Equilibrium vacancies and interstitials in silicon, with a vacancy model at 1685 K

Conventions for these notes. I write k for Boltzmann's constant, T for temperature, and hold the pressure p fixed. N_s is the number of lattice sites per volume, with vacant sites counted. The Gibbs energy to form one defect at one specified place in one specified orientation is G_f = H_f − T S_f. Here H_f includes the work p × (formation volume). S_f holds the vibrational entropy and any electronic degeneracy, but no entropy of choosing places or orientations. That choice is carried by g, the number of equivalent sites times orientations per lattice site. The defects are neutral: forming one exchanges no electron with the carrier reservoir, so the Fermi level does not enter G_f. Defects do not interact, and the surface can supply and take up atoms at sites that leave its structure unchanged.

PROBLEM 1. Counting vacancies

A crystal has N atoms. Removing n of them to the surface leaves n vacancies, each with g orientations. How many arrangements W are there, and what is ln W for large N and n?

Solution. The atoms I remove are still part of the crystal, so the number of lattice sites grows from N to N + n. I choose which n of these sites are vacant, then an orientation for each:

W = gⁿ (N + n)! / (N! n!).

As a small case, four atoms, two vacancies and g = 3 give 135 arrangements.

Stirling's formula ln a! ≈ a ln a − a applies when N and n are large. The linear terms cancel, since −(N + n) + N + n = 0, and I am left with

ln W = (N + n) ln(N + n) − N ln N − n ln n + n ln g.

The configurational entropy is k ln W. It contains n k ln g, which is why I must keep k ln g out of S_f.

PROBLEM 2. Minimising the Gibbs energy

Find the equilibrium fraction of vacant sites, and check the answer without Stirling's formula.

Solution. The Gibbs energy relative to the perfect crystal is

G(n) = n G_f − kT ln W.

Its derivative is

dG/dn = G_f − kT ln[g (N + n)/n].

Setting this to zero gives the vacant fraction

x_V = n/(N + n) = g exp(−G_f/kT).

I call the right-hand side z. A solution with finite n requires z < 1, or G_f > kT ln g. The second derivative is

d²G/dn² = kT N / [n (N + n)] > 0,

so the stationary point is a minimum.

Now the check. I weight each n by W exp(−n G_f/kT) and sum over all n, using the negative binomial series:

Σ (N + n)!/(N! n!) zⁿ = (1 − z)^−(N+1).

The mean number follows by applying z d/dz to the logarithm of this sum:

⟨n⟩ = (N + 1) z/(1 − z).

The minimisation gave n = N z/(1 − z). The ratio of the two is 1 + 1/N, which tends to 1 for a large crystal. Multiplying the vacant fraction by the site density gives

C_V = g N_s exp(S_f/k) exp(−H_f/kT).

With independent vacancies, this counting needs no further expansion in x_V. Diluteness enters through the premise that G_f does not depend on n.

PROBLEM 3. Interstitials and their dilute limit

Each lattice site now brings m interstitial places, and an interstitial atom has r orientations in each. Atoms come from the surface. Find the interstitial concentration and the first correction to its dilute limit.

Solution. Moving n atoms from surface lattice sites into interstitial places leaves L = N − n lattice sites and M = mL interstitial places. The count is

W = rⁿ M! / [n! (M − n)!].

I must remember that M itself depends on n, with dM/dn = −m. Let y = n/L be the number of interstitials per lattice site. Stirling's formula and differentiation give

d ln W/dn = ln[(m r/y) (1 − y/m)^(m+1)].

Equating this to G_f/kT yields

y = y₀ (1 − y/m)^(m+1), with y₀ = m r exp(−G_f/kT).

The derivative of ln W falls steadily as n rises, because y grows with n. The solution is therefore a minimum of the Gibbs energy.

For small y₀ I insert y ≈ y₀ on the right and keep the first correction:

y ≈ y₀ [1 − (m + 1) y₀/m].

The bracket tends to 1 in the dilute limit. With g = m r, multiplying by N_s gives

C_I = g N_s exp(S_f/k) exp(−H_f/kT).

This is the vacancy formula with the interstitial's own g, S_f and H_f. A split interstitial, in which two atoms share one lattice site, is covered too: the choice is then among the L lattice sites, so m = 1 and r counts the axes of the pair.

PROBLEM 4. Before the surface has acted

Implantation has left an interstitial excess. Inside the crystal, vacancies and interstitials form and recombine in pairs, but atoms have not yet exchanged with the surface. What remains of the equilibrium result?

Solution. I write x_V and x_I for the numbers per lattice site, and x_V* and x_I* for their values from Problems 2 and 3. Pair formation leaves the number of lattice sites unchanged. It also leaves the difference D = x_I − x_V unchanged.

In the dilute limit, n defects on L sites have ln W = n ln(gL/n) + n. The Gibbs energy per lattice site, divided by kT, is then

φ = x_V [ln(x_V/x_V*) − 1] + x_I [ln(x_I/x_I*) − 1].

At fixed D, the two fractions change by equal amounts, so

dφ/dx_V = ln(x_V/x_V*) + ln(x_I/x_I*) = 0.

Hence x_V x_I = x_V* x_I*, or in concentrations

C_V C_I = C_V* C_I*.

The product reaches its equilibrium value while the separate concentrations need not. Substituting x_I = x_V + D and taking the positive root gives

x_V = −D/2 + √(D²/4 + x_V* x_I*).

For a positive excess with D² ≫ 4 x_V* x_I*, this becomes x_V ≈ x_V* x_I*/D. An interstitial excess therefore suppresses vacancies. When the surface also equilibrates, D is free, each logarithm vanishes separately, and I recover x_V = x_V* and x_I = x_I*.

PROBLEM 5. Reading H_f and S_f from a temperature plot

H_f and S_f may depend on temperature. What do the slope and the intercept of ln(C/N_s) against 1/kT give, if g is constant?

Solution. Let b = 1/kT. The formula reads

ln(C/N_s) = ln g + S_f/k − b H_f.

Its derivative with respect to b is

(1/k) dS_f/db − H_f − b dH_f/db.

At constant pressure dH_f = T dS_f, so the first term equals b dH_f/db and cancels the last. This leaves

d ln(C/N_s)/db = −H_f.

The local slope gives the formation enthalpy at that temperature even when H_f varies. The tangent at b, continued to b = 0, has the intercept

ln g + S_f/k.

The intercept fixes this sum and not its two parts. If I move the orientation entropy k ln g into the entropy term, I must set g = 1. Leaving g in place as well would multiply the concentration by g a second time.

PROBLEM 6. A vibrational model for S_f

I need an entropy for the vacancy. In an Einstein model every atom has three modes of angular frequency ω. A vacancy in the diamond lattice has four neighbours, and I let all 12 of their modes soften to sω, with s < 1. The frequencies do not depend on volume, and the vacancy's electronic ground state is taken as non-degenerate. Find S_f and the vibrational part of H_f.

Solution. The atom taken from the vacant site goes to a surface site where it again has three modes of frequency ω. The total number of modes is unchanged, so the 12 softened modes carry the whole change.

With u = ħω/kT, the levels (j + 1/2)ħω of one mode sum to the partition function 1/[2 sinh(u/2)]. Its free energy is

f = kT ln[2 sinh(u/2)].

Differentiating with respect to temperature gives its entropy:

σ(u) = −df/dT = k {(u/2) coth(u/2) − ln[2 sinh(u/2)]}.

The formation entropy is therefore

S_f = 12 [σ(su) − σ(u)],

and the vibrational part of the enthalpy, from f + Tσ, is

H_vib = 12 kT [(su/2) coth(su/2) − (u/2) coth(u/2)].

If H_st is the static formation enthalpy, then H_f = H_st + H_vib.

For small u, ln[2 sinh(u/2)] = ln u + u²/24 plus terms of fourth order. Subtracting the hard modes from the soft ones gives

S_f/k − H_vib/kT = 12 ln(1/s) + (1 − s²) u²/2 + terms of fourth order.

In the classical limit u → 0, the entropy is S_f = 12 k ln(1/s) and H_vib/kT vanishes. The quadratic term is the leading quantum correction. It is positive because s < 1, and it raises the vacancy concentration.

PROBLEM 7. Vacancies at 1685 K

Apply the result to a model of neutral vacancies in silicon near the melting point, at T = 1685 K. Then find the supersaturation if the crystal cools to 1400 K without losing vacancies.

Solution. I collect the inputs first.

• Assumed site density: N_s = 5 × 10²² cm⁻³, used at both temperatures.
• Assumed number of orientations: g = 3, one for each cubic axis along which the vacancy may distort.
• Assumed static formation enthalpy: H_st = 4 eV.
• Assumed softening: s = 0.7.
• Einstein temperature ħω/k: I set it equal to the compiled Debye temperature of silicon, 645 K (Råsander 2015). This identification is an assumption of the model.

The thermal energy is kT = 0.1452 eV, and u = 0.383. The formulas of Problem 6 give

S_f = 4.24 k,
H_vib = −10.8 meV,
H_f = 3.989 eV.

The vacant fraction is

x_V = g exp(S_f/k) exp(−H_f/kT) = 2.44 × 10⁻¹⁰,

and the concentration is

C_V = g N_s exp(S_f/k) exp(−H_f/kT) = 1.22 × 10¹³ cm⁻³.

This is the model's concentration, since it rests on the assumed parameters. A cube with an edge of 1000 nm contains 12.2 vacancies on average.

I can now separate the contributions. The orientations multiply the concentration by 3, and the entropy factor exp(S_f/k) multiplies it by 69.6. Replacing the quantum modes by classical ones would give 1.18 × 10¹³ cm⁻³. The quantum result is larger by a factor of 1.038, while the quadratic term of Problem 6 alone gives 1.038. Raising H_st by 0.1 eV would divide C_V by 1.99.

The model must also be consistent with independent vacancies. Two vacancies cannot each have 12 softened modes of their own if they are first neighbours, since each then lacks one of its four neighbour atoms, or second neighbours, since they then share a neighbour atom. The diamond lattice has 4 + 12 = 16 such positions around a site. For random placement, the probability that at least one is vacant is at most 16 x_V = 3.91 × 10⁻⁹. The softened modes can therefore be assigned to separate vacancies with at most this fraction of exceptions.

For the cooled crystal I repeat the calculation at 1400 K, with u and kT taken at the new temperature. The equilibrium concentration there is 4.56 × 10¹⁰ cm⁻³. If the vacancies neither recombine, cluster nor reach the surface during cooling, their concentration stays at its earlier value. The supersaturation is then

C_V(1685 K)/C_V(1400 K) = 268.

The corresponding excess Gibbs energy per vacancy is kT ln of this ratio at the lower temperature, or 0.675 eV. This follows from Problem 2: in the dilute limit dG/dn = kT ln(x_V/x_V*), which is positive when the vacant fraction exceeds its equilibrium value. Removing vacancies at the surface then lowers the Gibbs energy until C_V again equals g N_s exp(S_f/k) exp(−H_f/kT).

Temperature T is varied in the plot of the model's equilibrium concentration C_V, with N_s = 5 × 10²² cm⁻³, g = 3, H_st = 4 eV, s = 0.7 and ħω/k = 645 K held fixed. The horizontal line marks the concentration retained from 1685 K. At 1400 K, marked by the vertical line, it lies above the equilibrium curve by the supersaturation factor of 268.

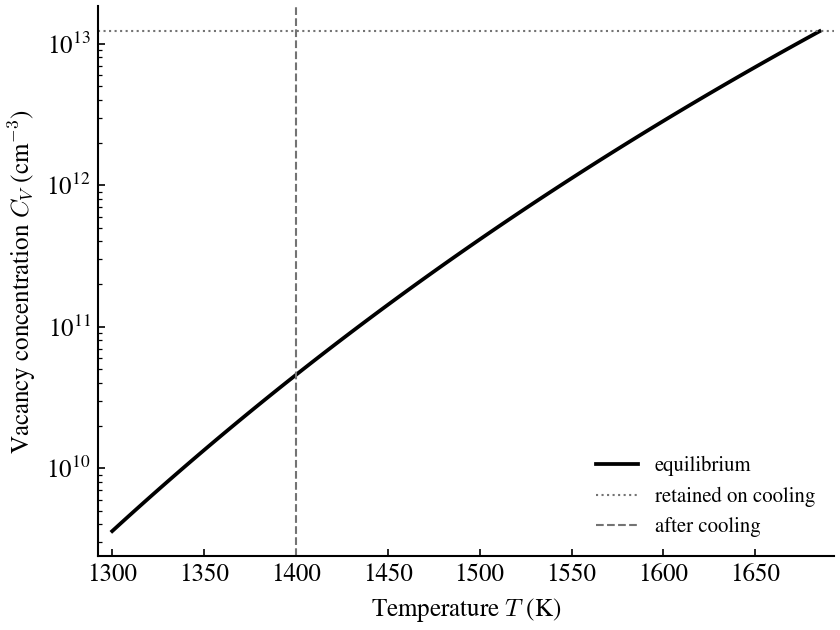

